# The osmotic second virial coefficient from activity and volume data

## Premises and conventions

I consider a single fluid phase made of a solvent (1) and a solute (2) that neither dissociates nor reacts. The temperature $T$ is fixed throughout, $k$ is Boltzmann's constant, and chemical potentials and volumes are counted per molecule. For $N_1$ and $N_2$ molecules in a volume $V$, I write $x=x_2=N_2/(N_1+N_2)$ and $x_1=1-x$ for the mole fractions, $\rho_i=N_i/V$ for the number densities, and $v=V/(N_1+N_2)$ for the mean volume per molecule.

**Premise 1: activity.** I define the activity coefficient of the solute on the mole-fraction scale by

$$\mu_2(P,x)=\mu_2^*(P)+kT\ln x+kT\ln\gamma_2(P,x), \tag{1}$$

and I assume that $\mu_2^*$ and $\ln\gamma_2$ are smooth functions of their arguments, up to and including $x=0$. The activity datum is the initial slope at constant pressure,

$$s(P)=\left(\frac{\partial\ln\gamma_2}{\partial x}\right)_{T,P}\bigg|_{x=0}. \tag{2}$$

A change of reference state, for example from the pure solute to infinite dilution, adds to $\ln\gamma_2$ a term independent of $x$ and leaves the slope unchanged. I write $s$ without an argument for its value at a chosen pressure $P_0$.

**Premise 2: volume.** I assume that $v(P,x)$ is smooth in the same range. The volume data, all taken at $P_0$ and $x=0$, are the molecular volume of the pure solvent, its isothermal compressibility, and the partial molecular volume of the solute at infinite dilution:

$$v_1=v(P_0,0),\qquad \kappa_1=-\frac{1}{v_1}\frac{\partial v}{\partial P},\qquad V_2^\infty=\left(\frac{\partial V}{\partial N_2}\right)_{T,P,N_1}. \tag{3}$$

**Premise 3: osmotic equilibrium.** A rigid membrane that passes the solvent and retains the solute separates the solution from pure solvent held at $P_0$. The solution is at the pressure $P_0+\Pi$, where $\Pi$ is the osmotic pressure. With $\mu_1^\circ(P)$ the chemical potential of the pure solvent, equilibrium requires

$$\mu_1(P_0+\Pi,x)=\mu_1^\circ(P_0). \tag{4}$$

I define the osmotic second virial coefficient $B_2$ by the expansion along this path of constant $T$ and $\mu_1$,

$$\frac{\Pi}{kT}=\rho_2+B_2\rho_2^2+O(\rho_2^3), \tag{5}$$

in which $\rho_2$ is the solute density of the solution at its own pressure $P_0+\Pi$.

The slope $s$ refers to constant pressure and to mole fraction, whereas $B_2$ refers to constant $\mu_1$ and to number density, so I have to convert both variables. For this I introduce the dimensionless quantities

$$p=\frac{v_1\Pi}{kT},\qquad y=v_1\rho_2,\qquad \lambda=\frac{V_2^\infty}{v_1},\qquad \chi=\frac{kT\kappa_1}{v_1}.$$

In these variables Eq. (5) reads $p=y+(B_2/v_1)\,y^2+O(y^3)$.

## Step 1: the chemical potential of the solvent

At constant $T$ and $P$ the Gibbs–Duhem relation is $(1-x)\,d\mu_1+x\,d\mu_2=0$. Inserting Eq. (1), I get

$$\frac{\partial\mu_1}{\partial x}=-\frac{kT}{1-x}\left(1+x\,\frac{\partial\ln\gamma_2}{\partial x}\right)=-kT\left\{1+[1+s(P)]\,x+O(x^2)\right\}.$$

The second form follows from $1/(1-x)=1+x+O(x^2)$ and Eq. (2). The factor $x$ has cancelled the divergence of $d\ln x/dx$, so I can integrate from the pure solvent:

$$\mu_1(P,x)=\mu_1^\circ(P)-kT\left\{x+\tfrac12[1+s(P)]\,x^2\right\}+O(x^3). \tag{6}$$

## Step 2: the osmotic pressure as a series in mole fraction

At $P=P_0$ and $x=0$ the derivative $\partial\mu_1/\partial P$ equals $v_1$, which is positive. By the implicit function theorem, Eq. (4) therefore defines a smooth function $\Pi(x)$ near $x=0$ with $\Pi(0)=0$. Hence $\Pi=O(x)$, and I count powers of $\Pi$ and of $x$ alike.

For the pure solvent, $d\mu_1^\circ/dP=v(P,0)=v_1[1-\kappa_1(P-P_0)]+O[(P-P_0)^2]$. Integration from $P_0$ to $P_0+\Pi$ gives

$$\mu_1^\circ(P_0+\Pi)-\mu_1^\circ(P_0)=v_1\Pi-\tfrac12v_1\kappa_1\Pi^2+O(\Pi^3). \tag{7}$$

In Eq. (6) I need the slope at the pressure of the solution, $s(P_0+\Pi)=s+O(x)$. It multiplies $x^2$, so its pressure dependence first enters at third order. I substitute Eqs. (6) and (7) into Eq. (4), divide by $kT$, and use $\kappa_1\Pi=\chi p$:

$$p-\tfrac12\chi p^2=x+\tfrac12(1+s)\,x^2+O(x^3).$$

To first order $p=x$. Then $p^2=x^2+O(x^3)$, and moving this term to the right gives

$$p=x+\tfrac12(1+s+\chi)\,x^2+O(x^3). \tag{8}$$

## Step 3: from mole fraction to number density

The solute density is $\rho_2=x/v(P_0+\Pi,x)$. To have it to second order in $x$, I need $v$ to first order. Differentiating $V=(N_1+N_2)\,v(P,x)$ with respect to $N_2$ at constant $P$ and $N_1$ gives

$$\left(\frac{\partial V}{\partial N_2}\right)_{T,P,N_1}=v+(1-x)\frac{\partial v}{\partial x},$$

so that $\partial v/\partial x=V_2^\infty-v_1$ at $x=0$. Along the osmotic path the composition and the pressure both change, and the Taylor expansion contains a term for each:

$$v(P_0+\Pi,x)=v_1+(V_2^\infty-v_1)\,x-v_1\kappa_1\Pi+O(x^2).$$

By Eq. (8), $\kappa_1\Pi=\chi x+O(x^2)$, and therefore

$$\frac{v}{v_1}=1+(\lambda-1-\chi)\,x+O(x^2). \tag{9}$$

The definition of $y$ gives $x=y\,v/v_1$. To first order $x=y$, and I may use this inside the correction term of Eq. (9):

$$x=y+(\lambda-1-\chi)\,y^2+O(y^3). \tag{10}$$

## Step 4: the coefficient

I insert Eq. (10) into Eq. (8). The linear term contributes $(\lambda-1-\chi)\,y^2$, and in the quadratic term $x^2=y^2+O(y^3)$. Thus

$$p=y+\left[(\lambda-1-\chi)+\tfrac12(1+s+\chi)\right]y^2+O(y^3).$$

The linear term is van 't Hoff's law. The bracket simplifies to $\lambda-\tfrac12-\tfrac12\chi+\tfrac12s$ and equals $B_2/v_1$. Restoring the dimensions, I obtain

$$\boxed{B_2=V_2^\infty-\frac{v_1+kT\kappa_1}{2}+\frac{v_1}{2}\left(\frac{\partial\ln\gamma_2}{\partial x_2}\right)_{T,P}\bigg|_{x_2=0}} \tag{11}$$

This holds under Premises 1 to 3, with every quantity on the right evaluated at $T$ and $P_0$. The compressibility has entered twice: as $+\chi/2$ through the chemical potential of the compressed solvent in Eq. (8), and as $-\chi$ through the density of the compressed solution in Eq. (10). Their sum produces the term $-kT\kappa_1/2$.

## Step 5: the relation to fluctuations

For this step I add a premise: the fluid is classical, homogeneous and isotropic, and its grand-canonical pair distribution functions $g_{ij}(r)$ give convergent Kirkwood–Buff integrals

$$G_{ij}=4\pi\int_0^\infty[g_{ij}(r)-1]\,r^2\,dr$$

with finite limits $G_{ij}^\infty$ as $\rho_2\to0$. Here $r$ is the distance between molecular centres, and orientations are averaged over.

The integral of $\rho_i\rho_jg_{ij}$ over both positions counts ordered pairs of distinct molecules, so it equals $\langle N_iN_j\rangle-\delta_{ij}\langle N_i\rangle$. Differentiating the grand-canonical average $\langle N_i\rangle$ with respect to $\mu_j$ gives the covariance of $N_i$ and $N_j$ divided by $kT$. For a macroscopic volume these two statements combine into

$$kT\,\frac{\partial\rho_i}{\partial\mu_j}=\frac{\langle N_iN_j\rangle-\langle N_i\rangle\langle N_j\rangle}{V}=\rho_i\delta_{ij}+\rho_i\rho_jG_{ij}, \tag{12}$$

where the other chemical potential is held fixed.

At constant temperature the Gibbs–Duhem relation reads $dP=\rho_1\,d\mu_1+\rho_2\,d\mu_2$. On the osmotic path $d\mu_1=0$, so $d\Pi=\rho_2\,d\mu_2$. With Eq. (12) for $i=j=2$, I find

$$\frac{1}{kT}\left(\frac{\partial\Pi}{\partial\rho_2}\right)_{T,\mu_1}=\frac{1}{1+\rho_2G_{22}}.$$

By Eq. (5) the left side is $1+2B_2\rho_2+O(\rho_2^2)$. Comparing the terms linear in $\rho_2$ gives

$$B_2=-\tfrac12G_{22}^\infty=-2\pi\int_0^\infty\left[e^{-W(r)/kT}-1\right]r^2\,dr, \tag{13}$$

where $W=-kT\ln g_{22}^\infty$ defines the potential of mean force between two solute molecules in the pure solvent.

The other two integrals follow from the volume data. In the pure solvent $d\mu_1=v_1\,dP$ and $d\rho_1=\kappa_1\,dP/v_1$, so Eq. (12) becomes $kT\kappa_1/v_1^2=1/v_1+G_{11}^\infty/v_1^2$.

On the osmotic path Eq. (12) gives $d\rho_1/d\rho_2=\rho_1G_{12}/(1+\rho_2G_{22})$, which tends to $G_{12}^\infty/v_1$. I get the same derivative from Eqs. (9) and (10): since $\rho_1=(1-x)/v$, I have $v_1\rho_1=1-(\lambda-\chi)\,y+O(y^2)$, whose slope in $y$ is $\chi-\lambda$. Therefore

$$G_{11}^\infty=kT\kappa_1-v_1,\qquad G_{12}^\infty=kT\kappa_1-V_2^\infty. \tag{14}$$

Equations (11) and (13) give $G_{22}^\infty=v_1+kT\kappa_1-2V_2^\infty-v_1s$. When I combine this with Eq. (14), the solute volume and the compressibility cancel:

$$G_{11}^\infty+G_{22}^\infty-2G_{12}^\infty=-v_1s. \tag{15}$$

The activity slope thus measures the difference between like and unlike correlations. The volume data supply $G_{11}^\infty$ and $G_{12}^\infty$, which I need to extract the solute–solute integral from that difference.

## Step 6: special cases

**Ideal gas mixture.** Here $v=kT/P$ at every composition and $s=0$. Then $v_1$, $V_2^\infty$ and $kT\kappa_1$ all equal $kT/P_0$, and Eq. (11) gives $B_2=0$.

**Labelled solvent.** If the solute differs from the solvent by a label that does not affect the interactions, then $V_2^\infty=v_1$ and $s=0$. Equation (11) gives $B_2=(v_1-kT\kappa_1)/2=-G_{11}^\infty/2$. This agrees with Eq. (13), because all the $g_{ij}$ now coincide.

**One-parameter Margules form.** If $\ln\gamma_2=Ax_1^2$ with $A$ independent of composition, then $\partial\ln\gamma_2/\partial x=-2A(1-x)$ and $s=-2A$. Equation (11) becomes

$$B_2=V_2^\infty-v_1\left(\tfrac12+A\right)-\tfrac12kT\kappa_1. \tag{16}$$

For equal sizes, $V_2^\infty=v_1=v$, and an incompressible liquid, $\kappa_1=0$, this reduces to

$$B_2=v\left(\tfrac12-A\right). \tag{17}$$

With general volumes, Eq. (16) is positive for $A<A_0$ and negative for $A>A_0$, where

$$A_0=\lambda-\tfrac12(1+\chi). \tag{18}$$

If the Margules form holds at all compositions, Eq. (1) gives $\partial\mu_2/\partial x=kT\,[1-2Ax(1-x)]/x$. Since $x(1-x)\le\tfrac14$, this derivative is positive throughout $0<x<1$ when $A<2$, and the mixture is then stable against demixing.

## Step 7: a model solved in closed form

To compare Eq. (16) with an osmotic pressure obtained without any expansion, I take the Gibbs energy

$$\mathcal G=N_1\mu_1^\circ(P)+N_2\mu_2^*(P)+kT\left[N_1\ln x_1+N_2\ln x_2+A\,\frac{N_1N_2}{N_1+N_2}\right].$$

I assume that $A$ is independent of pressure, that $d\mu_1^\circ/dP=v_1e^{-\kappa_1(P-P_0)}$, and that $d\mu_2^*/dP=V_2^\infty e^{-\kappa_1(P-P_0)}$. Differentiation with respect to $N_2$ returns $\ln\gamma_2=Ax_1^2$. Differentiation with respect to $N_1$ and to $P$ gives

$$\mu_1=\mu_1^\circ(P)-kT\,w(x),\qquad w(x)=-\ln(1-x)-Ax^2,$$

$$v=v_1\,[1+(\lambda-1)x]\,e^{-\kappa_1(P-P_0)}.$$

After integrating $d\mu_1^\circ/dP$, I can write Eq. (4) as $(1-e^{-\chi p})/\chi=w$. For $\chi w<1$ its solution and the corresponding density are

$$p=-\frac{\ln(1-\chi w)}{\chi},\qquad y=\frac{x}{[1+(\lambda-1)x]\,(1-\chi w)}. \tag{19}$$

From these I form the apparent coefficient

$$B_{\rm app}(x)=\frac{\Pi/kT-\rho_2}{\rho_2^2}=v_1\,\frac{p-y}{y^2}, \tag{20}$$

which by Eq. (5) tends to $B_2$ as $x\to0$.

## Numerical illustration: a model of ethanol in water

I use the model of Step 7 for ethanol (2) in water (1) at $T$ = 298 K. I quote volumes per mole, which multiplies each of them by Avogadro's constant $N_A$ and replaces $kT$ by $RT$, with $R$ the gas constant. I assume the round parameters $v_1$ = 18 cm³/mol, $V_2^\infty$ = 55 cm³/mol, $\kappa_1$ = 0.5 GPa⁻¹ and $A$ = 1.5. All the results below belong to this model and are not measured properties of the real mixture.

The dimensionless parameters are $\lambda$ = 3.06, $\chi$ = 0.0688 and $s$ = -3.0. Since $A<2$, the model liquid is stable against demixing. The terms of Eq. (16) are:

| Term | Value (cm³/mol) |
|---|---|
| $V_2^\infty$ | 55.00 |
| $-v_1/2$ | -9.00 |
| $-Av_1$ | -27.00 |
| $-RT\kappa_1/2$ | -0.62 |
| Sum, $B_2$ | 18.38 |

The compressibility term is the smallest of the four in magnitude. Per molecule, the sum is $B_2$ = 30.5 Å³.

Equations (19) and (20) give the following values at three chosen mole fractions:

| $x$ | Solute concentration (mol/m³) | $\Pi$ (kPa) | $B_{\rm app}$ (cm³/mol) |
|---|---|---|---|
| 0.01 | 544.7 | 1363 | 18.431 |
| 0.001 | 55.45 | 137.5 | 18.386 |
| 0.0001 | 5.554 | 13.76 | 18.381 |

On dilution the last column approaches 18.381 cm³/mol, the value from Eq. (16).

From Eqs. (13) and (14) I find $G_{11}^\infty$ = -16.8 cm³/mol, $G_{12}^\infty$ = -53.8 cm³/mol and $G_{22}^\infty$ = -36.8 cm³/mol. Their combination in Eq. (15) is $2Av_1$ = 54.0 cm³/mol. This is positive, so the mean of the two like integrals exceeds the unlike one, even though $G_{22}^\infty$ itself is negative.

With the same $A$ and $v=v_1$, the equal-size, incompressible formula (17) would give -18.0 cm³/mol, which has the opposite sign to $B_2$. With the assumed volumes and compressibility, Eq. (18) puts the change of sign at $A_0$ = 2.52. Since $A_0>2$, the osmotic second virial coefficient of this model is positive over the whole range $A<2$ in which the liquid is stable at every composition.

How far do the volume data shift the point at which $B_2$ changes sign? The plot shows Eqs. (16) and (17) against $A$, with $T$, $v_1$, $V_2^\infty$ and $\kappa_1$ held at the values above: both are straight lines of slope $-v_1$, but Eq. (16) lies higher by 36.4 cm³/mol. This offset moves the zero from $A=\tfrac12$ to $A_0$ = 2.52, beyond the stability limit $A=2$.

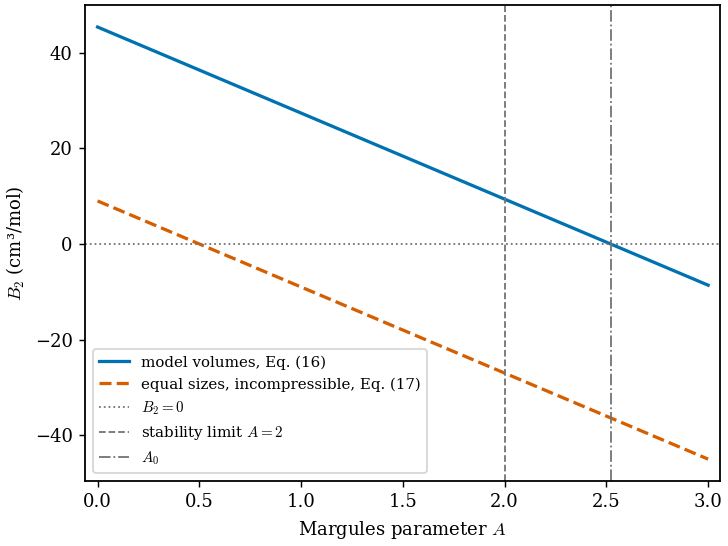

